\section*{Orbital-free structural energy of a simple metal: response to parameter changes}

\subsection*{Premises}

Hartree atomic units are used, with lengths in Bohr radii $a_0$. Ions of valence $Z$ occupy a Bravais lattice with sites $\mathbf R$, reciprocal vectors $\mathbf G$ and volume $\Omega$ per ion. The electrons are spin-unpolarised and at zero temperature, with mean density $n_0=Z/\Omega=k_F^3/(3\pi^2)$, and $\pi k_F>1$. Each ion has the empty-core potential, zero for $r<r_c$ and $-Z/r$ outside, and the cores do not overlap. With Fourier coefficients defined as cell averages,
\begin{equation}
v_{\rm ps}(G)=\frac{w(G)}{\Omega},\qquad w(q)=-\frac{4\pi Z}{q^2}\cos(qr_c).
\end{equation}
The energy is kept through second order in $v_{\rm ps}(G\neq0)$. The kernels $K_T(q)$ and $f_{xc}$ are the second functional derivatives, at $n_0$, of the non-interacting kinetic energy $T_s$ and of the exchange-correlation energy. For the latter we take the local exchange energy density $-\frac34 s(3/\pi)^{1/3}n^{4/3}$, where $s=1$ or $0$ switches exchange on or off. Thus $f_{xc}=-s\pi/k_F^2$.

\subsection*{Statement}

\textbf{(i) Energy.} The energy per ion is $E_0(\Omega)+E_M+E_{\rm bs}$. Here $E_0$ is independent of structure, $E_M$ is the Madelung energy of point ions in a uniform background, and the density change and band-structure energy are
\begin{equation}\label{eq:main}
\delta n(G)=\chi(G)\,v_{\rm ps}(G),\qquad
E_{\rm bs}=\frac{\Omega}{2}\sum_{\mathbf G\neq0}\chi(G)\,|v_{\rm ps}(G)|^2,
\end{equation}
\begin{equation}\label{eq:chi}
\frac1{\chi(q)}=-K_T(q)-\frac{4\pi}{q^2}-f_{xc}.
\end{equation}

\textbf{(ii) Kernels.} Write $K_T=(\pi^2/k_F)F(\eta)$ with $\eta=q/(2k_F)$. The Lindhard choice
\begin{equation}\label{eq:lind}
F=\frac1L,\qquad L(\eta)=\frac12+\frac{1-\eta^2}{4\eta}\ln\left|\frac{1+\eta}{1-\eta}\right|
\end{equation}
reproduces Kohn--Sham theory at this order. The Thomas--Fermi functional plus $\lambda>0$ times the von Weizs\"acker term (TF$\lambda$W) has $F=1+3\lambda\eta^2$.

\textbf{(iii) Tails.} At fixed $\Omega$ the structure enters through a pair sum $\frac12\sum_{\mathbf R\neq0}\phi(R)$. With the Lindhard kernel the leading term at large $r$ is the Friedel tail
\begin{equation}\label{eq:tail}
\phi(r)\simeq B\,\frac{\cos 2k_Fr}{(2k_Fr)^3},\qquad
B=\frac{2Z^2\cos^2\theta}{\pi\epsilon^2},
\end{equation}
where $\theta=2k_Fr_c$ and $\epsilon=1+(1-s)/(2\pi k_F)$. With TF$\lambda$W, $\phi$ decays exponentially, so $B=0$.

\textbf{(iv) Response.} Consider an aluminium-like model with $Z=3$, $s=1$, the Lindhard kernel and the assumed values $\Omega=110\,a_0^3$ and $r_c=1.1\,a_0$. All numbers below belong to this model. At equal volume fcc is the lower structure:
\begin{equation}\label{eq:base}
\Delta=E_{\rm bcc}-E_{\rm fcc}=115.6\ \text{meV per ion}.
\end{equation}
For the changes treated below, $\Delta$ rises with a larger core or a smaller volume. It falls with a smaller core, without exchange, or with a TF$\lambda$W kernel.

\subsection*{Proof}

\textbf{(i)} The first derivatives of the kinetic and exchange energies are constant in the uniform gas, and $\delta n$ integrates to zero, so their linear terms vanish. The $G=0$ terms and the ion--ion repulsion give $E_0+E_M$. What remains is
\begin{equation}
E_2=\Omega\sum_{\mathbf G\neq0}\left[v_{\rm ps}^*\,\delta n+\tfrac12D\,|\delta n|^2\right],\qquad
D=K_T+\frac{4\pi}{G^2}+f_{xc}.
\end{equation}
Both kernels have $F\ge1$, so $\pi k_F>1$ ensures $D>0$. The minimum therefore obeys the linearised Euler equation $D\,\delta n+v_{\rm ps}=0$. Substitution gives (\ref{eq:main}) with $\chi=-1/D$.

\textbf{(ii)} First-order perturbation theory for the Kohn--Sham orbitals in an effective potential $u$ gives $\delta n=\chi_0u$, with the principal-value integral
\begin{equation}
\chi_0(q)=-4\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,\frac{1}{q^2/2+\mathbf k\cdot\mathbf q}
=-\frac{k_F}{2\pi^2\eta}\int_0^1 t\ln\left|\frac{\eta+t}{\eta-t}\right|dt
=-\frac{k_F}{\pi^2}L.
\end{equation}
Self-consistency, $u=v_{\rm ps}+(4\pi/q^2+f_{xc})\delta n$, yields (\ref{eq:chi}) with $K_T=-1/\chi_0$. Scale $v_{\rm ps}$ by $\xi$. The Hellmann--Feynman theorem gives $dE/d\xi=\xi\,\Omega\sum\chi|v_{\rm ps}|^2$, whose integral from 0 to 1 is $E_{\rm bs}$.

For TF$\lambda$W, expanding the energy density $\frac3{10}(3\pi^2)^{2/3}n^{5/3}+\lambda|\nabla n|^2/(8n)$ gives $K_T=\pi^2/k_F+\lambda q^2/(4n_0)$, which is the stated $F$.

\textbf{(iii)} Poisson summation turns $E_M+E_{\rm bs}$ into structure-independent terms and the pair sum, with
\begin{equation}\label{eq:pair}
\phi(r)=\frac{Z^2}{r}+\frac{1}{2\pi^2r}\int_0^\infty q\,w(q)^2\chi(q)\sin(qr)\,dq.
\end{equation}
As $q\to0$, $w^2\chi\to-4\pi Z^2/q^2$, which cancels $Z^2/r$ at large $r$. Near $\eta=1$ the Lindhard function has the singular part $\frac12(\eta-1)\ln|\eta-1|$. By (\ref{eq:chi}), $d\chi/d\chi_0=(K_T/D)^2$, and $D/K_T=\epsilon$ at $q=2k_F$. With $p=q-2k_F$, the leading singular part of $\chi$ is therefore $-p\ln|p|/(4\pi^2\epsilon^2)$. The sine transform of $p\ln|p|$ contributes $-\pi\cos(2k_Fr)/r^2$, so
\begin{equation}
\phi(r)\simeq\frac{k_F\,w(2k_F)^2}{4\pi^3\epsilon^2}\,\frac{\cos2k_Fr}{r^3},
\end{equation}
which is (\ref{eq:tail}). For TF$\lambda$W, $\chi$ is a rational function without real poles. For $r>2r_c$ the contour in (\ref{eq:pair}), extended to the whole real axis, can be closed. The pole of the integrand at $q=0$ cancels $Z^2/r$, and the remaining poles give decaying exponentials.

Part (iv) is first predicted from the tail and then established by summation.

\subsection*{Response predicted by reasoning}

How does $\Delta$ change when one ingredient is altered? As an estimating hypothesis, replace $\phi$ by its tail at every neighbour distance. Since $k_F\propto\Omega^{-1/3}$ and $R\propto\Omega^{1/3}$, the phases $2k_FR$ are fixed by $Z$ and the lattice type. Then $\Delta$ is $B$ times a lattice factor that none of the changes affects. With a prime marking the changed model,
\begin{equation}\label{eq:est}
\delta\Delta_{\rm est}=\Delta\left(\frac{B'}{B}-1\right).
\end{equation}

\textbf{Core radius.} The reference value $\theta=2.05$ lies between $\pi/2$ and $\pi$, where $\cos^2\theta$ increases. A larger core thus strengthens the tail and raises $\Delta$, and a smaller core lowers it. For small changes at $s=1$,
\begin{equation}
\frac{\delta B}{B}=-2\theta\tan\theta\left(\frac{\delta r_c}{r_c}-\frac{\delta\Omega}{3\Omega}\right),\qquad
-2\theta\tan\theta=7.9.
\end{equation}
One per cent in $r_c$ should move $\Delta$ by about 7.9 per cent.

\textbf{Volume.} Compression at fixed $r_c$ raises $k_F$ and hence $\theta$. It should raise $\Delta$ by about 2.6 per cent for each per cent of volume removed.

\textbf{Exchange.} At $q=2k_F$ the exchange kernel cancels the Coulomb kernel, making $\epsilon=1$. Without exchange $\epsilon=1.17$, so $\Delta$ should shrink by the factor $\epsilon^{-2}=0.729$.

\textbf{Kinetic kernel.} TF$\lambda$W removes the tail for every $\lambda>0$, so the estimate predicts the loss of all of $\Delta$.

\subsection*{Response by calculation}

In terms of $\eta=G/(2k_F)$, equation (\ref{eq:main}) reads
\begin{equation}\label{eq:sum}
E_{\rm bs}=-\frac{Z}{6\pi^2}\sum_{\mathbf G\neq0}
\frac{\cos^2(\theta\eta)}{\eta^4\left[F(\eta)+(\eta^{-2}-s)/(\pi k_F)\right]}.
\end{equation}
Here $\mathbf G=(2\pi/a)(h,k,l)$. For fcc, $a^3=4\Omega$ and the integers are all even or all odd. For bcc, $a^3=2\Omega$ and their sum is even. Ewald's formula, with an arbitrary splitting parameter $\kappa>0$, supplies
\begin{equation}
E_M=\frac{Z^2}{2}\left[\sum_{\mathbf R\neq0}\frac{\mathrm{erfc}(\kappa R)}{R}
+\frac{4\pi}{\Omega}\sum_{\mathbf G\neq0}\frac{e^{-G^2/4\kappa^2}}{G^2}
-\frac{2\kappa}{\sqrt\pi}-\frac{\pi}{\kappa^2\Omega}\right].
\end{equation}
We sum (\ref{eq:sum}) over $\eta<6$ with the smooth weight $\frac12\mathrm{erfc}[(\eta-\eta_c)/\sigma]$, taking $\eta_c=3.5$ and $\sigma=0.75$ for both lattices. Raising $\eta_c$ to 4 shifts the reference $\Delta$ by 0.01 meV.

The Madelung contribution to $\Delta$ is $-4.6$ meV; it favours bcc and scales as $\Omega^{-1/3}$. The band-structure contribution is $120.2$ meV. Together they give (\ref{eq:base}). Repeating the sums for each change gives the following energies, in meV per ion.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & $B'/B$ & $\delta\Delta_{\rm est}$ & $\delta\Delta$ calculated & $\Delta'$\\
\hline
$r_c\to1.15\,a_0$ & $1.38$ & $44.1$ & $42.1$ & $157.7$\\
$r_c\to1.05\,a_0$ & $0.666$ & $-38.6$ & $-37.8$ & $77.8$\\
$\Omega\to105\,a_0^3$ & $1.13$ & $14.6$ & $14.3$ & $129.9$\\
$s\to0$ & $0.729$ & $-31.3$ & $-35.7$ & $79.9$\\
TF$\lambda$W, $\lambda=1$ & $0$ & $-115.6$ & $-93.8$ & $21.8$\\
TF$\lambda$W, $\lambda=1/9$ & $0$ & $-115.6$ & $-100.7$ & $14.9$\\
\hline
\end{tabular}
\end{center}

All six signs agree with the prediction, which establishes (iv). In the first four rows the estimate (\ref{eq:est}) lies within one fifth of the calculated change. In the last two it overstates the loss, because the exponentially decaying pair interaction still favours fcc. These two kernels keep the order of the structures but retain less than a quarter of the model's second-order Kohn--Sham energy difference.

The energy difference $\Delta$ is plotted against the core radius at $\Omega=110\,a_0^3$, with the lattice sums as points and the tail estimate as curves proportional to $\cos^2\theta/\epsilon^2$, scaled to the reference sum at $r_c=1.1\,a_0$ and $s=1$. The estimate closely follows the steep rise of the sums from $r_c=1.05\,a_0$ to $1.15\,a_0$, and it slightly understates the drop when exchange is switched off. The two TF$\lambda$W points, with $\lambda=1$ the upper one, lie far below the Lindhard values but above the zero that the tail alone predicts.

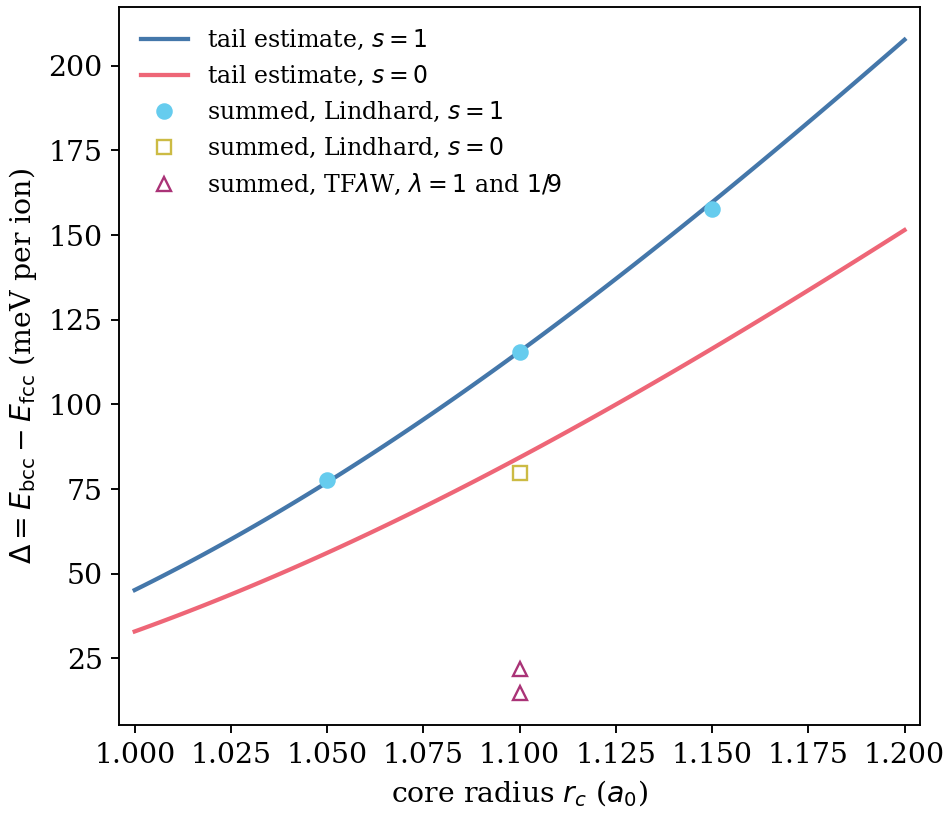

